\subsection*{A wrong attempt}

\textbf{Lecturer.} Your result, that an As$_4$ beam needs the same molecular flux as an As$_2$ beam to keep GaAs free of droplets, is wrong. State your premises, then the attempt.

\textbf{Student.} A wafer is held at 950 K for oxide removal, under an arsenic beam and without gallium supply. I treat the surface where the oxide has already gone, so no oxygen enters the balance. The crystal contains one As atom per Ga atom. The surface is in equilibrium with it and emits two ideal gases, Ga atoms and As$_2$ molecules, at their equilibrium fluxes
\begin{equation}
J_i=\frac{p_i}{\sqrt{2\pi m_i k_BT}},
\label{eq:flux}
\end{equation}
where $p_i$ is the equilibrium partial pressure and $m_i$ the particle mass. I write $J$ for outgoing and $F$ for incident fluxes, both in particles per area and time. The subscripts III, 2 and 4 stand for Ga, As$_2$ and As$_4$. A superscript $L$ marks the Ga-rich liquidus, where the crystal coexists with Ga-rich liquid. Droplets form there without a nucleation barrier, and no As-rich condensed phase forms. Every incident molecule is taken up and equilibrates with the surface.

In a steady state each evaporating Ga atom frees half an As$_2$ molecule from the crystal. The beam must supply the rest of the molecules that leave. For a dimer beam,
\begin{equation}
F_2+\tfrac12 J_{\mathrm{III}}=J_2 .
\label{eq:dimer}
\end{equation}
For a tetramer beam I again replace each missing molecule by an incident one:
\begin{equation}
F_4+\tfrac12 J_{\mathrm{III}}=J_2 \qquad \text{(wrong)}.
\label{eq:slip}
\end{equation}
Droplets are about to appear when the outgoing fluxes reach their liquidus values. With
\begin{equation}
F^*=J_2^L-\tfrac12 J_{\mathrm{III}}^L ,
\label{eq:star}
\end{equation}
I obtain $F_2\ge F^*$ for dimers, and for tetramers
\begin{equation}
F_4\ge F^* \qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}
Both thresholds vanish at the congruent temperature $T_c$, defined by $2J_2^L=J_{\mathrm{III}}^L$, where the flux leaving at the liquidus has the composition of the crystal. Doesn't that confirm them?

\subsection*{The symptom}

\textbf{Lecturer.} Every multiple of $F^*$ vanishes at $T_c$, so that check cannot test a prefactor. Choose a temperature with $F^*>0$ and count atoms at your tetramer threshold. Arsenic atoms arrive at the rate $4F^*$ and leave at $2J_2^L$, while gallium atoms leave at $J_{\mathrm{III}}^L$. A steady surface must lose the two elements in equal numbers, but the net arsenic loss minus the gallium loss is
\begin{equation}
\left(2J_2^L-4F^*\right)-J_{\mathrm{III}}^L=-2F^* .
\label{eq:symptom}
\end{equation}
The surface you call steady is becoming richer in arsenic.

\textbf{Student.} But As$_4$ is a different molecule. Why shouldn't it be less effective per atom?

\textbf{Lecturer.} Your premise of complete uptake and equilibration excludes that. Take a tetramer beam with $F_4=\tfrac34F^*$, which fails condition~\eqref{eq:wrong}. Split each molecule in two on its way to the wafer. The beam now has $F_2=\tfrac32F^*$ and passes your dimer condition. The surface receives the same atoms in both cases, yet you predict droplets in one and none in the other.

\subsection*{The faulty line}

\textbf{Lecturer.} The fault is in Eq.~\eqref{eq:slip}. It balances molecules, whose number is not conserved in $\mathrm{As}_4\to2\,\mathrm{As}_2$.

\textbf{Student.} Equation~\eqref{eq:dimer} counts molecules too, and you accept it.

\textbf{Lecturer.} That equation is the arsenic atom balance $2F_2+J_{\mathrm{III}}=2J_2$ divided by two. It looks like a count of molecules because the arriving and departing molecules hold equally many atoms. With a tetramer beam the first term is $4F_4$, and the same division leaves $2F_4$ where you wrote $F_4$.

\subsection*{The mended derivation}

\textbf{Student.} Even then I have a balance at one surface state. Why should it give a minimum flux?

\textbf{Lecturer.} Describe the surface by its gallium activity relative to the liquidus,
\begin{equation}
a=\exp\frac{\mu_{\mathrm{III}}-\mu_{\mathrm{III}}^L}{k_BT},
\label{eq:activity}
\end{equation}
where $\mu$ is a chemical potential per particle. Droplet-free states have $0<a\le1$. At a given temperature, equilibrium with the crystal fixes the sum $\mu_{\mathrm{III}}+\tfrac12\mu_2$. The pressure of an ideal gas is proportional to $\exp(\mu/k_BT)$, so Eq.~\eqref{eq:flux} gives
\begin{equation}
J_{\mathrm{III}}=aJ_{\mathrm{III}}^L,\qquad J_2=\frac{J_2^L}{a^2}.
\label{eq:massaction}
\end{equation}

To allow for a less effective tetramer, let a constant fraction $s$ of the incident tetramers be taken up, with $0<s\le1$, and let the rest be reflected intact. Your premise was $s=1$. Dimers are still all taken up.

Let $N$ be the number of Ga atoms minus the number of As atoms per unit area. The stoichiometric crystal contributes nothing to it, and we take $a$ to rise with $N$ until liquid appears. Conservation of atoms gives
\begin{equation}
\frac{dN}{dt}=g(a)-2F_2-4sF_4,\qquad
g(a)=\frac{2J_2^L}{a^2}-aJ_{\mathrm{III}}^L .
\label{eq:balance}
\end{equation}
The function $g$ grows without bound as $a\to0$, and its slope is negative:
\begin{equation}
g'(a)=-\frac{4J_2^L}{a^3}-J_{\mathrm{III}}^L<0 .
\label{eq:slope}
\end{equation}
On $0<a\le1$ it therefore takes each value from $g(1)=2F^*$ upward once. A droplet-free steady state exists if and only if
\begin{equation}
F_2+2sF_4\ \ge\ F^*=J_2^L-\tfrac12J_{\mathrm{III}}^L .
\label{eq:right}
\end{equation}
For $F^*>0$ the minimum flux is $F^*$ for a pure dimer beam and $F^*/(2s)$ for a pure tetramer beam. Under a weaker beam $dN/dt$ is positive at every allowed $a$. The surface then reaches $a=1$, the liquid holds it there, and excess gallium collects in droplets at the rate
\begin{equation}
\frac{dN}{dt}=2\left(F^*-F_2-2sF_4\right).
\label{eq:rate}
\end{equation}

\textbf{Student.} A surface that takes up tetramers should emit them too. Could that restore my result?

\textbf{Lecturer.} Add an emitted flux $J_4=J_4^L/a^4$, whose dependence on $a$ follows from $\mu_4=2\mu_2$. Then $g$ gains the term $4J_4^L/a^4$ and still decreases with $a$, and $F^*$ gains $2J_4^L$. The left side of Eq.~\eqref{eq:right} is unchanged, so the tetramer threshold is still $1/(2s)$ times the dimer threshold. We continue with $J_4^L=0$.

\subsection*{The size of the error}

\textbf{Lecturer.} Take a model of GaAs whose liquidus fluxes have the Arrhenius forms
\begin{equation}
J_{\mathrm{III}}^L=J_0e^{E_{\mathrm{III}}x},\qquad
J_2^L=\tfrac12J_0e^{E_2x},\qquad
x=\frac1{k_B}\left(\frac1{T_c}-\frac1T\right).
\label{eq:model}
\end{equation}
The assumed parameters are $T_c=$ 900 K, $J_0=$ 0.2 nm$^{-2}$\,s$^{-1}$, $E_{\mathrm{III}}=$ 2.8 eV and $E_2=$ 4.0 eV, and the numbers that follow belong to this model. Equation~\eqref{eq:star} becomes
\begin{equation}
F^*=\tfrac12J_0\left(e^{E_2x}-e^{E_{\mathrm{III}}x}\right).
\label{eq:modelstar}
\end{equation}
Since $E_2>E_{\mathrm{III}}$, this is positive above $T_c$, zero at $T_c$, and negative below $T_c$, where no beam is needed.

At 950 K the liquidus fluxes are $J_{\mathrm{III}}^L=$ 1.34 nm$^{-2}$\,s$^{-1}$ and $J_2^L=$ 1.51 nm$^{-2}$\,s$^{-1}$. The minimum As$_2$ flux is therefore 0.841 nm$^{-2}$\,s$^{-1}$. With $s=1$ the minimum As$_4$ flux is 0.421 nm$^{-2}$\,s$^{-1}$. Your condition~\eqref{eq:wrong} demands 0.841 nm$^{-2}$\,s$^{-1}$, twice as much.

\textbf{Student.} Then I err on the safe side, and no droplets form.

\textbf{Lecturer.} For $s=1$, yes. Setting $dN/dt=0$ in Eq.~\eqref{eq:balance} with $F_2=0$ and $F_4=F^*$ gives $a=$ 0.822, inside the droplet-free range. But your threshold is $2s$ times the true one. At $s=\tfrac12$ the reflection cancels your miscount, and for $s<\tfrac12$ your beam is too weak.

The minimum As$_4$ flux $F^*/(2s)$ is plotted against the fraction $s$ taken up at 950 K, together with your threshold $F^*=$ 0.841 nm$^{-2}$\,s$^{-1}$, which does not depend on $s$. Any pure tetramer beam below the falling curve lets droplets form. Your line crosses that curve at $s=\tfrac12$, lies in the droplet region to the left of the crossing, and is twice the true minimum at $s=1$.

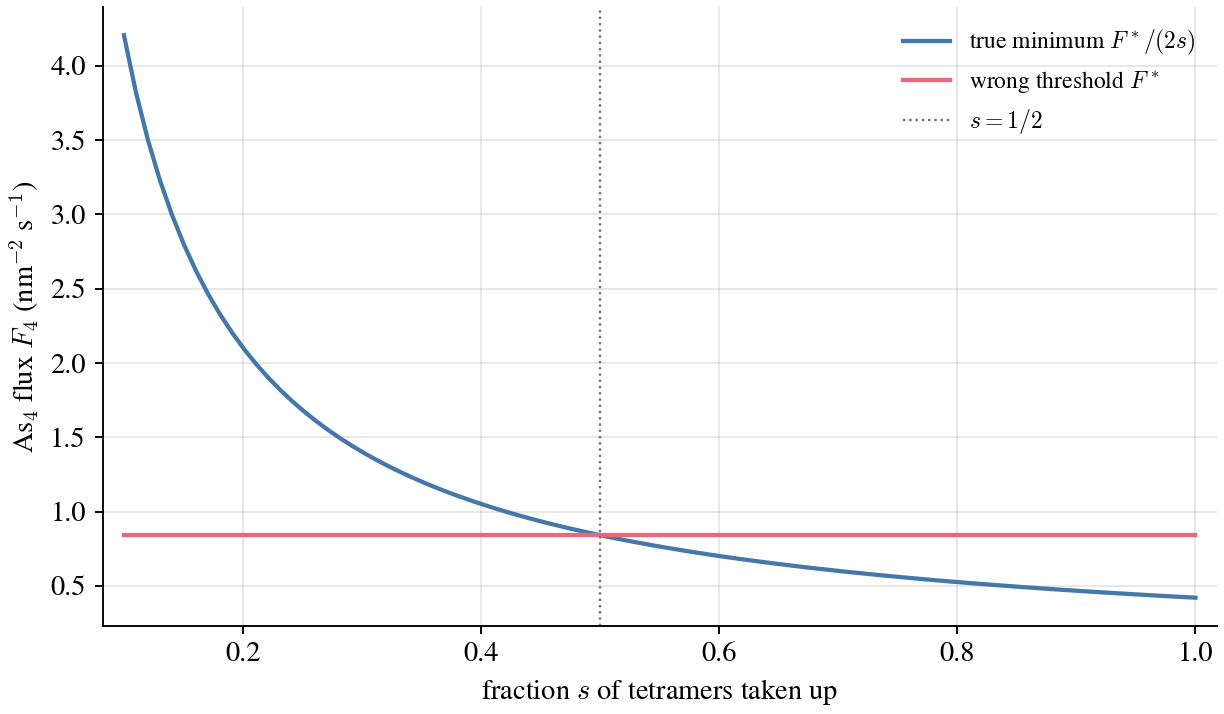

With an assumed $s=$ 0.25, the true minimum is 1.68 As$_4$ molecules per nm$^2$ and second. At your flux, Eq.~\eqref{eq:rate} gives a gallium accumulation rate of $2(1-2s)F^*=$ 0.841 nm$^{-2}$\,s$^{-1}$. Holding the bare surface at the liquidus for 300 s then leaves 252 excess Ga atoms per nm$^2$. At an assumed 6 sites per nm$^2$ in a monolayer, that is 42 monolayers of gallium collected in droplets.